Changing the metals at a diffuse line–plug junction

A metal line ends on a plug of a second metal. How does the resistance of their interface respond when one property of the junction is changed?

The model

Call the line metal 1 and the plug metal 2. Both are free-electron metals with degenerate electrons, no spin polarisation and isotropic bulk scattering. The interface is planar, its area A carries a uniform current, and the voltage is small. Metal i has electron density nᵢ, Fermi wavenumber kᵢ = (3π²nᵢ)^(1/3), resistivity ρᵢ and bulk mean free path λᵢ. The elementary charge is e. The interface is fully diffuse: an arriving electron keeps its spin and leaves with equal probability through any outgoing channel of either metal.

Step 1: count channels

The Fermi sphere projects onto the interface as a disc of area πkᵢ². Dividing by (2π)² gives the number of channels per area and spin:

νᵢ = kᵢ²/(4π).

With two spins, each channel contributing e²/h, the Sharvin resistance times area is

sᵢ = h/(2e²νᵢ) = 2πh/(e²kᵢ²).

The bulk conductivity is σᵢ = nᵢe²λᵢ/(ħkᵢ). Inserting nᵢ = kᵢ³/(3π²) gives

(ρλ)ᵢ = 3π²ħ/(e²kᵢ²), so sᵢ = (4/3)(ρλ)ᵢ.

Step 2: cross the interface

Pause. What fraction of the electrons arriving from the line enters the plug?

The outgoing channels share the electrons equally, so the fraction is ν₂/(ν₁ + ν₂). Multiplying by the ν₁ incoming channels gives the total transmission per area and spin, ν₁ν₂/(ν₁ + ν₂). The Landauer conductance G therefore obeys

A/G = [h/(2e²)](1/ν₁ + 1/ν₂) = s₁ + s₂.

By convention, the specific interface resistance AR is A/G minus half of each Sharvin term. This convention assigns zero to a fully transparent plane inside a uniform metal, where A/G = s. For the diffuse interface it leaves

AR = (s₁ + s₂)/2 = (2/3)[(ρλ)₁ + (ρλ)₂].

The reference junction

Take assumed electron densities n₁ = 200 nm⁻³ and n₂ = 100 nm⁻³, and an assumed circular contact of diameter 20 nm. These define a model junction. They give

(ρλ)₁ = 372 Ω nm²
(ρλ)₂ = 590 Ω nm²
AR = 641 Ω nm²
R = AR/A = 2.04 Ω

Each change below starts from this reference and leaves the other parameters fixed.

Change 1: the plug's electron density rises by 10 %

Predict the sign first. Does AR rise or fall, and by a larger or smaller percentage than the density?

Reasoning: more electrons mean a larger Fermi sphere and more channels in the plug, so AR falls. Since (ρλ)₂ ∝ n₂^(−2/3), the plug term responds with the factor 2/3. The line term does not respond at all, which weakens the effect further.

Calculation: let w = (ρλ)₂/[(ρλ)₁ + (ρλ)₂] be the plug's share, here 0.614. To first order,

ΔAR/AR = −(2/3)w Δn₂/n₂.

This predicts a fall of 4.09 %. The full formula gives a fall of 3.78 %. The first-order fall is larger because n₂^(−2/3) is a convex function, whose tangent lies below the curve.

Change 2: the plug's electron density is raised to that of the line

Both sides now have the same Fermi sphere. Does the interface resistance vanish?

Reasoning: the mismatch is gone, but the diffuse scattering remains. With ν₁ = ν₂, half of the arriving electrons are sent back. AR must fall, because the plug has gained channels, yet it stays positive.

Calculation: AR = (4/3)(ρλ)₁ = 496 Ω nm², one full Sharvin term of the line. The fall from the reference is 22.7 %.

The full formula for AR lies above its first-order estimate everywhere except at the reference junction, where the two touch. Both are plotted against the plug's density n₂, with the line's density held at 200 nm⁻³. At equal densities the first-order line has dropped to 379 Ω nm², while the full formula stays at 496 Ω nm².

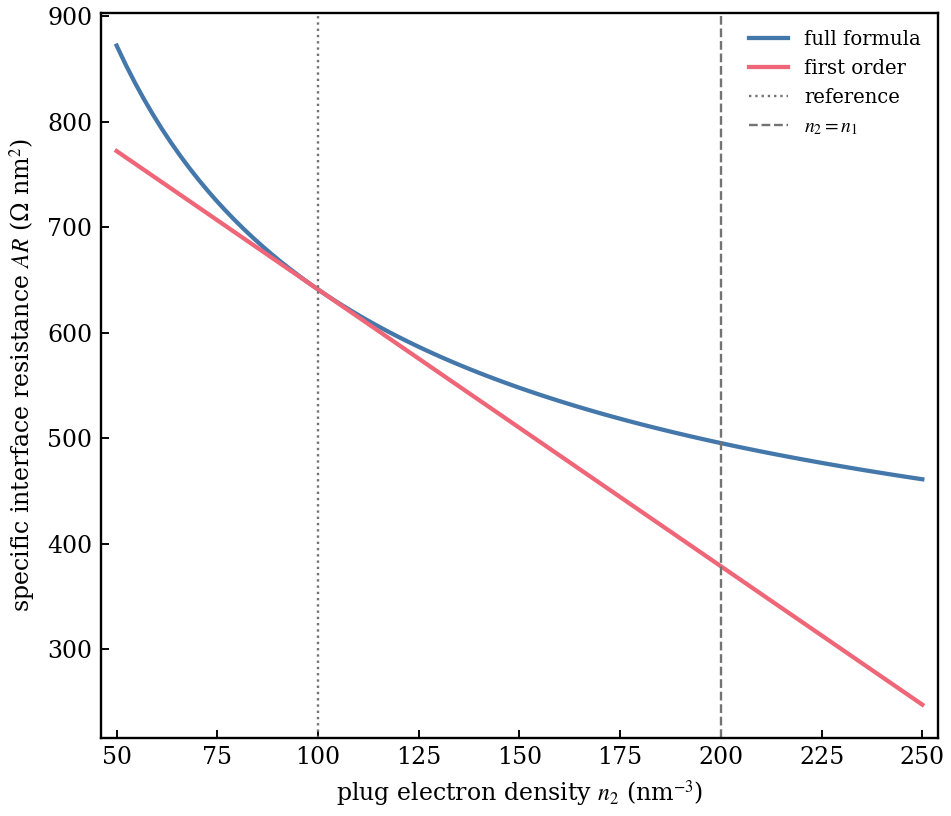

Change 3: impurities halve the plug's bulk mean free path

The electron density and the diffuse interface stay as they were. The plug's resistivity doubles. What happens to AR?

Reasoning: the interface result contains the product ρλ, and the channel count depends on the Fermi sphere. Neither the sphere nor the rule for leaving the interface has changed.

Calculation: (2ρ₂)(λ₂/2) = ρ₂λ₂. The change in AR is zero. The added resistance belongs to the bulk of the plug.

Change 4: the contact diameter is halved

Decide separately for AR and for R.

Reasoning: AR refers to unit area and stays the same. A smaller contact has fewer channels in parallel, so R rises.

Calculation: A ∝ d² falls to one quarter, and R rises fourfold, from 2.04 Ω to 8.16 Ω.

Check yourself

Suppose the line's electron density, instead of the plug's, rises by 10 %. Is the first-order fall in AR larger or smaller than in Change 1?

Answer: it is smaller. The line's share is 1 − w = 0.386, so the predicted fall is 2.58 %. The metal with the lower electron density has the larger ρλ and therefore the stronger influence on AR.